# Two-state trap above a Si/SiGe dot

I model a defect in the Al₂O₃ gate dielectric as a classical trap with two charge states, $n=0$ and $n=1$. The qubit angular frequency is shifted by $x(t)=D\,n(t)$, so $D$ is the full shift between the states. The switching is a stationary Markov process with constant rates $g_1>0$ for $0\to1$ and $g_2>0$ for $1\to0$, and $G=g_1+g_2$.

My convention is the two-sided spectrum of the fluctuation about the mean,

$$S(\omega)=\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}\,dt,\qquad C(t)=\langle x(t)x(0)\rangle-\langle x\rangle^2 .$$

## Closed solution

The occupation probabilities $p=(p_0,p_1)^T$ obey $\dot p=Mp$ with

$$M=\begin{pmatrix}-g_1&g_2\\ g_1&-g_2\end{pmatrix},\qquad M^2=-GM .$$

The second relation sums the exponential series:

$$e^{Mt}=1+\frac{1-e^{-Gt}}{G}\,M .$$

The stationary state is $\pi=(g_2,g_1)^T/G$. A trap that starts in state 1 is there again at $t\ge0$ with probability

$$P_{11}(t)=\frac{g_1}{G}+\frac{g_2}{G}e^{-Gt}.$$

Since $x$ is nonzero in state 1 alone, $C(t)=D^2(\pi_1P_{11}-\pi_1^2)$ for $t\ge0$. Stationarity makes $C$ even, so

$$C(t)=D^2\frac{g_1g_2}{G^2}\,e^{-G|t|}.$$

The Fourier integral then gives

$$\boxed{S(\omega)=2D^2\,\frac{g_1g_2}{G^2}\,\frac{G}{G^2+\omega^2}}$$

As a check on the prefactor, $\int S\,d\omega/2\pi=D^2g_1g_2/G^2=C(0)$, the variance of the shift.

## Numbers

I assume $g_1=$ 1000 s⁻¹, $g_2=$ 4000 s⁻¹ and $D/2\pi=$ 10000 Hz for this model trap.

| Quantity | Value |
|---|---|
| occupation of state 1, $g_1/G$ | 0.200 |
| rms shift, $\sqrt{C(0)}/2\pi$ | 4000 Hz |
| half-height frequency, $G/2\pi$ | 796 Hz |
| $S(0)$ | 2.53 × 10⁵ s⁻¹ |
| $S$ at $\omega=$ 10000 s⁻¹ | 5.05 × 10⁴ s⁻¹ |

Radians are counted as dimensionless. At fixed $D$ and $G$, the asymmetry multiplies the spectrum of equal rates by

$$\frac{4g_1g_2}{G^2}=1-\frac{(g_1-g_2)^2}{G^2},$$

here 0.640. It changes the height and leaves the width $G$ alone.

Both curves fall to half their zero-frequency height at the same $\omega=G$, marked by the vertical line. They show $S(\omega)$ for the assumed rates and for equal rates $g_1=g_2=G/2$, with $D/2\pi=$ 10000 Hz and $G=$ 5000 s⁻¹ held fixed.

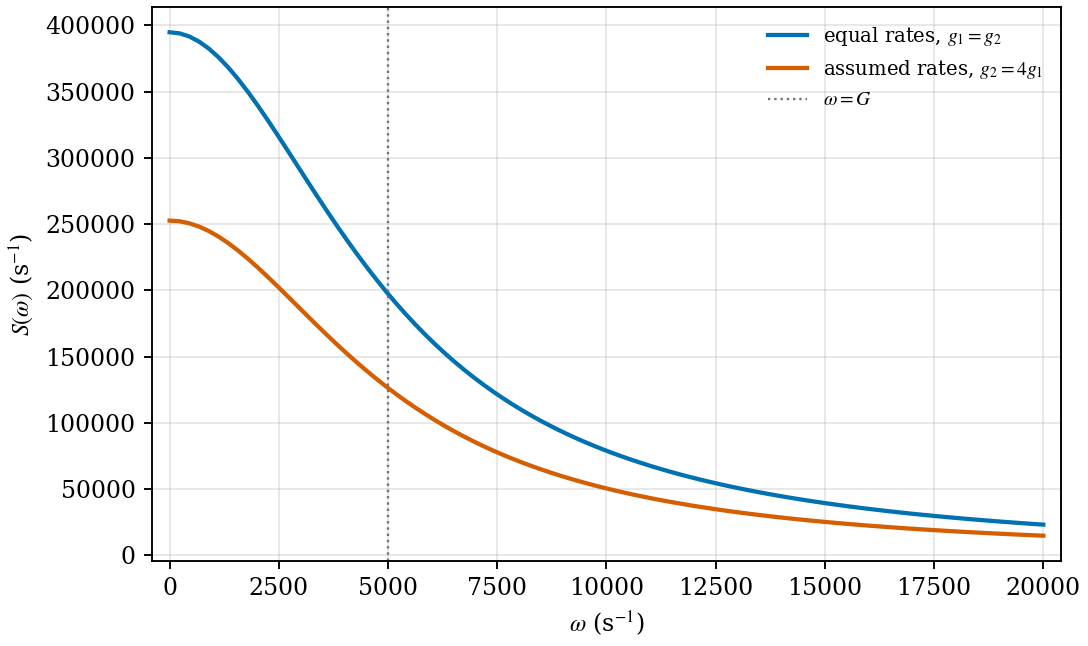

## Comparison with the general statement

Now I take any finite, irreducible, stationary Markov chain with generator $M$, stationary state $\pi$ and shifts $x_j$. With $\bar x=\sum_jx_j\pi_j$ and $v_j=(x_j-\bar x)\pi_j$, the covariance is $C(t)=x^Te^{Mt}v$ for $t\ge0$. The components of $v$ sum to zero, so $e^{Mt}v$ decays, and for $\omega\ne0$

$$S(\omega)=2\,\mathrm{Re}\;x^T(i\omega-M)^{-1}v .$$

For my trap, $x=(0,D)^T$ and

$$v=D\,\frac{g_1g_2}{G^2}\begin{pmatrix}-1\\1\end{pmatrix},\qquad Mv=-Gv .$$

The vector $v$ is a single decay mode, so the inverse matrix acts on it as $1/(i\omega+G)$. Its real part, $G/(G^2+\omega^2)$, restores the boxed Lorentzian, and continuity supplies $\omega=0$. Inverting the matrix numerically at $\omega=$ 10000 s⁻¹ gives 5.05 × 10⁴ s⁻¹, in agreement with the table.